Hyperfine components of the ¹³³Cs D1 line from Racah's single sum

PROBLEM

The D1 line of ¹³³Cs joins an upper level of electronic angular momentum J′ = 1/2 to a lower level with J = 1/2. The nuclear spin is I = 7/2, so the total angular momenta F′ (upper) and F (lower) take the values 3 and 4. Angular momenta are in units of ħ.

Take a model atom with these premises. There is no external field, and J, J′, F, F′ are good quantum numbers. The electric dipole operator acts on the electrons and leaves the nuclear spin untouched. The four components share one frequency in the ω³ factor of the spontaneous emission rate. The upper level decays through this line alone, with an assumed lifetime τ = 30 ns. At a given instant N₀ = 10⁶ independently radiating atoms are spread equally over the 16 upper sublevels.

(a) Derive the 6j symbol as a single sum.
(b) Evaluate it for the four components F′ → F.
(c) Find the branching fractions, the partial decay rates and the number of photons emitted per second in each component.

SOLUTION, IN MARGIN NOTES

Note 1. What the symbol stands for.

Three angular momenta a, b, d can reach a total e in two ways: couple a and b to c and then add d, or couple b and d to f and add the result to a. With Condon–Shortley phases, and the coupled momenta in the order written, the overlap of the two states defines the 6j symbol:

U = ⟨(a b)c, d; e M | a, (b d)f; e M⟩ = (−1)^(a+b+d+e) √[(2c+1)(2f+1)] {a b c; d e f}.   (1)

The semicolon in the symbol separates its upper row from its lower row. The four triads (a b c), (c d e), (b d f), (a f e) are taken to obey the triangle inequalities and to have integer sums. Both states belong to standard multiplets, so U is independent of M, and we choose M = e.

Note 2. How to avoid sums over projections.

Represent a spin by polynomials in a complex spinor u = (ξ, η):

|j m⟩ = ξ^(j+m) η^(j−m) / √[(j+m)!(j−m)!].

The ladder operators j₊ = ξ ∂/∂η and j₋ = η ∂/∂ξ then have the positive Condon–Shortley matrix elements. The scalar product ⟨g|h⟩ is the integral of g*h with weight exp(−|ζ|²) d²ζ/π for each complex variable ζ. Different monomials are orthogonal and ζⁿ has squared norm n!, so the states |j m⟩ are orthonormal.

Give the spins a, b, d the spinors u₁, u₂, u₃. A rotation acts on all three with the same matrix of determinant 1. It therefore leaves each bracket [ik] = ξᵢηₖ − ηᵢξₖ unchanged.

Note 3. The one integral that is needed.

Collect the components as X = (ξ₁, ξ₂, ξ₃) and Y = (η₁, η₂, η₃), so that X×Y = ([23], [31], [12]). For small real vectors α, β, v, w consider

G = ⟨exp(α·(X×Y) + v·X) | exp(β·(X×Y) + w·X)⟩.

The dot product contains no complex conjugation. We use the Gaussian formula: for a matrix Q with positive definite Hermitian part, the integral of exp(−X*·QX + v·X* + w·X), with measure d²ξ/π for each component, is exp(w·Q⁻¹v)/det Q.

Applied first to Y, with the unit matrix, it gives the exponential of

(α×X*)·(β×X) = (α·β)(X*·X) − (X*·β)(α·X).

The remaining integral over X has Q = (1 − S)1 + βαᵀ, where S = α·β and 1 multiplying the bracket is the unit matrix. This matrix has det Q = (1 − S)² and Q⁻¹ = (1 − βαᵀ)/(1 − S). Hence

G = (1 − S)⁻² exp[T/(1 − S)],   T = v·w − (α·v)(β·w).   (2)

Expand the exponential in powers T^N, and then (1 − S)^(−N−2) by the binomial series:

G = Σ [(N+k+1)!/(N+1)!] (T^N/N!) (S^k/k!),   (3)

summed over N, k = 0, 1, 2, … The factorial (N+k+1)! will become the numerator of Racah's sum.

Note 4. Where the triangle factors come from.

For a triad (a b c) put n = a+b−c, p = a−b+c and q = −a+b+c. Given a polynomial g(u), let Kg be the coefficient of xⁿ y^p z^q in

exp(x[12]) g(y u₁ + z u₂).   (4)

This operation picks out the part of g of degree p+q = 2c. It returns a polynomial of degree n+p = 2a in u₁ and n+q = 2b in u₂, and it commutes with rotations. Spin c occurs once in the product of a and b, so by Schur's lemma K is a constant times the Clebsch–Gordan coupling.

To find the constant take g = exp ξ, whose part of degree 2c is |c c⟩/√[(2c)!]. Then

Kg = [12]ⁿ ξ₁^p ξ₂^q / (n! p! q!).   (5)

Its term with the highest power of ξ₁ is positive, which is the Condon–Shortley sign. Polynomials (5) with different n, p, q are orthogonal, because they differ in a, b or c. The squared norm of (5) is therefore the coefficient of x^(2n) y^(2p) z^(2q) in G for α = β = (0, 0, x) and v = w = (y, z, 0). Here S = x² and T = y² + z², and (3) gives

‖Kg‖² = (n+p+q+1)! / [(2c+1)! n! p! q!] = 1/[(2c+1)! Δ(abc)²],

where

Δ(abc) = √[(a+b−c)! (a−b+c)! (−a+b+c)! / (a+b+c+1)!].   (6)

The polynomial on which K acted had squared norm 1/(2c)!. The normalised coupling is thus √(2c+1) Δ(abc) K. Each triad brings one factor Δ, which is symmetric in its three arguments.

Note 5. Both coupling schemes are exponentials.

Give each triad its own variables. The powers to be extracted are

triad (a b c):  x₁^(a+b−c) y₁^(a−b+c) z₁^(−a+b+c),
triad (c d e):  x₂^(c+d−e) y₂^(c−d+e) z₂^(−c+d+e),
triad (b d f):  x₃^(b+d−f) y₃^(b−d+f) z₃^(−b+d+f),
triad (a f e):  x₄^(a+f−e) y₄^(a−f+e) z₄^(−a+f+e).

Call the product of these twelve powers W.

For the first scheme start from exp ξ and use (4) to split e into c and d. Use (4) again to split c, which replaces its spinor by y₁u₁ + z₁u₂. The result is the exponential of

x₁[12] + x₂y₁[13] + x₂z₁[23] + y₁y₂ξ₁ + z₁y₂ξ₂ + z₂ξ₃.

For the second scheme split e into a and f, and then replace the spinor of f by y₃u₂ + z₃u₃. The exponent is

x₃[23] + x₄y₃[12] + x₄z₃[13] + y₄ξ₁ + y₃z₄ξ₂ + z₃z₄ξ₃.

Their overlap is G with

α = (x₂z₁, −x₂y₁, x₁),   v = (y₁y₂, z₁y₂, z₂),
β = (x₃, −x₄z₃, x₄y₃),   w = (y₄, y₃z₄, z₃z₄).

Now collect the normalisations of Note 4. The two starting functions supply 1/(2e)!, and the two couplings to e supply 1/(2e+1). With Π = Δ(abc) Δ(cde) Δ(bdf) Δ(afe),

coefficient of W in G = U / ((2e+1)! √[(2c+1)(2f+1)] Π).   (7)

Note 6. Why a single summation index survives.

The vectors above give α·v = x₁z₂ and β·w = x₃y₄. Therefore

S = m₂ + m₄ + m₇,   T = m₁ + m₃ + m₆ − m₅,

with the seven monomials

m₁ = z₂z₃z₄,  m₂ = x₁y₃x₄,  m₃ = y₁y₂y₄,  m₄ = z₁x₂x₃,
m₅ = x₁z₂x₃y₄,  m₆ = z₁y₂y₃z₄,  m₇ = y₁x₂z₃x₄.

By the multinomial theorem, the product in which each mᵢ has the power kᵢ enters (3) with the coefficient

(−1)^k₅ (k₁ + … + k₇ + 1)! / [(N+1)! k₁! k₂! … k₇!],   (8)

where N = k₁ + k₃ + k₅ + k₆.

Each of the twelve variables occurs in one of m₁ to m₄ and in one of m₅ to m₇. Matching W thus fixes twelve sums of two exponents. For instance, x₁ requires k₂ + k₅ = a+b−c. Introduce

s₁ = a+b+c,  s₂ = c+d+e,  s₃ = b+d+f,  s₄ = a+e+f,
r₁ = a+b+d+e,  r₂ = b+c+e+f,  r₃ = a+c+d+f.

The twelve conditions then read kᵢ + k₄₊ⱼ = rⱼ − sᵢ, for i = 1 to 4 and j = 1 to 3. Choosing k₁ determines the other six exponents. Writing k₁ = t − s₁, we obtain

kᵢ = t − sᵢ,   k₄₊ⱼ = rⱼ − t.

The four sᵢ and the three rⱼ have the same total, 2(a+b+c+d+e+f), so the seven exponents add up to t. The powers of y₂ and z₂ give N = 2e.

Note 7. Where the sign goes.

The single minus sign in T produces (−1)^k₅ = (−1)^(a+b+d+e) (−1)^t. Equate the sum of (8) over t to (7). The factor (2e+1)! cancels, and the first sign factor cancels the phase in (1). What remains is Racah's formula, the answer to (a):

{a b c; d e f} = Δ(abc) Δ(cde) Δ(bdf) Δ(afe) Σₜ (−1)^t (t+1)!/P(t),   (9)

P(t) = (t−a−b−c)! (t−c−d−e)! (t−b−d−f)! (t−a−e−f)! (a+b+d+e−t)! (b+c+e+f−t)! (a+c+d+f−t)!.

No kᵢ may be negative, so t runs over the integers from the largest sᵢ to the smallest rⱼ. The differences rⱼ − sᵢ are the twelve exponents in W, which the triangle conditions make non-negative. The number of terms is one more than the smallest of these exponents.

Note 8. Why a spectral line involves three angular momenta.

The third one is the rank 1 of the dipole operator, with spherical components D_μ. By the Wigner–Eckart theorem,

⟨J′ m′|D_μ|J m⟩ = ρ ⟨1 μ; J m|J′ m′⟩,

where the dipole moment ρ is independent of the projections. The operator thus couples a spin 1 to J to form J′, and I is added afterwards to form F′. In the lower state, however, J is already coupled to I. These are the two schemes of (1), with

a = 1,  b = J,  c = J′,  d = I,  e = F′,  f = F.

Expanding the product |1 μ⟩|F M⟩ in states of definite total angular momentum gives

⟨F′ M′|D_μ|F M⟩ = ρ U ⟨1 μ; F M|F′ M′⟩.

Square this and sum over μ and M. The squared Clebsch–Gordan coefficients add up to 1, leaving |ρ|²U² for every M′. Completeness of the second scheme makes U² add up to 1 when summed over F. With a common frequency, every upper sublevel therefore has the same total rate 1/τ, and the branching fraction is

B(F′→F) = U² = (2J′+1)(2F+1) {1 J J′; I F′ F}².   (10)

Note 9. For the D1 line the sum has one term.

Here −a+b+c = 0, so one term remains. Put σ = F + F′. Then s₄ = r₂ = σ + 1, which fixes t = σ + 1. The exponents k₁ to k₇ are

σ−1,  F−3,  F′−3,  0,  4−F,  0,  4−F′.

All but the first are 0 or 1, and the sum in (9) equals (−1)^(σ+1) σ(σ+1)(σ+2). From (6),

Δ(1 J J′)² = 1/6,
Δ(J′ I F′)² = 1/[(2I+1)(2F′+1)],
Δ(J I F)² = 1/[(2I+1)(2F+1)],
Δ(1 F F′)² = κ/[σ(σ+1)(σ+2)].

Here κ = (1+F−F′)!(1−F+F′)! is 1 for F = F′ and 2 otherwise. Multiplying the factors gives

{1 J J′; I F′ F} = (−1)^(σ+1) (2I+1)⁻¹ √[κσ(σ+1)(σ+2) / (6(2F+1)(2F′+1))],   (11)

B(F′→F) = κσ(σ+1)(σ+2) / [3(2I+1)²(2F′+1)].   (12)

For F′ = 4 → F = 3, for example, t = 8, the sum is 504 and Π = 4.050 × 10⁻⁴. The four symbols asked for in (b) are pure numbers:

3 → 3:  −0.1336
3 → 4:  0.2041
4 → 3:  0.2041
4 → 4:  −0.1521

Note 10. A check without the 6j symbol.

The sublevel F′ = M′ = 4 is the product of m′ = 1/2 and nuclear projection 7/2. For the triad (1 J J′), equation (5) gives ξ₁²η₂ − ξ₁η₁ξ₂, whose two terms have squared norms 2 and 1. The electron therefore ends in m = −1/2 with probability 2/3 and in m = +1/2 with probability 1/3.

The outcome m = +1/2 is the state F = M = 4, proportional to ξ₂ξ₃⁷. Lowering that state gives η₂ξ₃⁷ + 7ξ₂ξ₃⁶η₃, with squared norms in the ratio 1 : 7. The outcome m = −1/2 thus has weight 1/8 in F = 4. Together,

B(4→4) = 1/3 + (2/3)(1/8) = 0.4167,

in agreement with (12).

Note 11. Where the units enter.

The partial decay rate of one atom is A = B/τ. The level F′ holds N₀(2F′+1)/16 atoms, so a component emits photons at the rate

Γ = N₀ (2F′+1) B/(16τ).

For 4 → 3, for example, A = 0.5833/(30 ns) = 1.94 × 10⁷ s⁻¹. The level holds 5.625 × 10⁵ atoms, which gives Γ = 1.09 × 10¹³ s⁻¹. The answer to (c) is

3 → 3:  B = 0.2500,  A = 8.33 × 10⁶ s⁻¹,  Γ = 3.65 × 10¹² s⁻¹
3 → 4:  B = 0.7500,  A = 2.50 × 10⁷ s⁻¹,  Γ = 1.09 × 10¹³ s⁻¹
4 → 3:  B = 0.5833,  A = 1.94 × 10⁷ s⁻¹,  Γ = 1.09 × 10¹³ s⁻¹
4 → 4:  B = 0.4167,  A = 1.39 × 10⁷ s⁻¹,  Γ = 7.81 × 10¹² s⁻¹

The two branching fractions of each upper level add up to 1, and the four photon rates add up to N₀/τ = 3.33 × 10¹³ s⁻¹. The values of A and Γ rest on the assumed lifetime and are the model's.

The nuclear spin I is varied in the figure, which shows the branching fractions B(F′→F) of (12) at fixed J = J′ = 1/2, with F′ and F equal to F₋ = I − 1/2 or F₊ = I + 1/2. Only integer and half-integer I are physical, and the vertical line at I = 7/2 meets the curves at the four values found for ¹³³Cs. As I grows, B tends to 2/3 for the components that change F and to 1/3 for those that keep it.

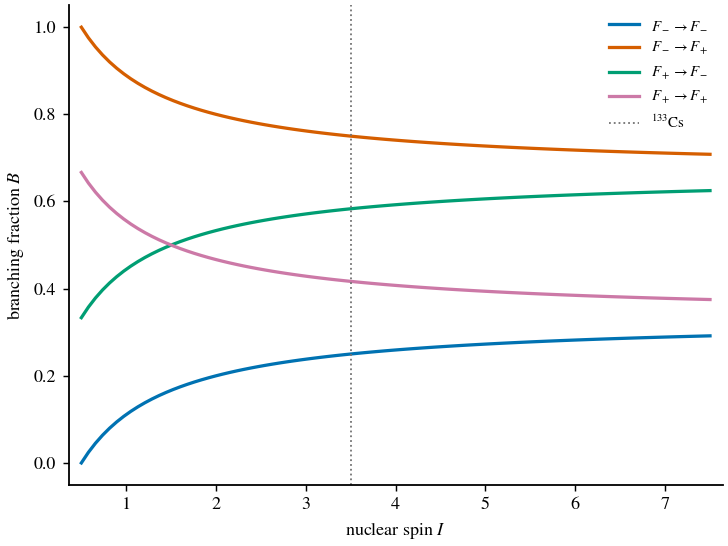

The lifetime cancels from the ratios. By (12), Γ is proportional to κσ(σ+1)(σ+2), which is symmetric in F and F′. The components 3 → 4 and 4 → 3 therefore emit equally although their branching fractions differ, and the four photon rates stand, in the order listed, as 7 : 21 : 21 : 15.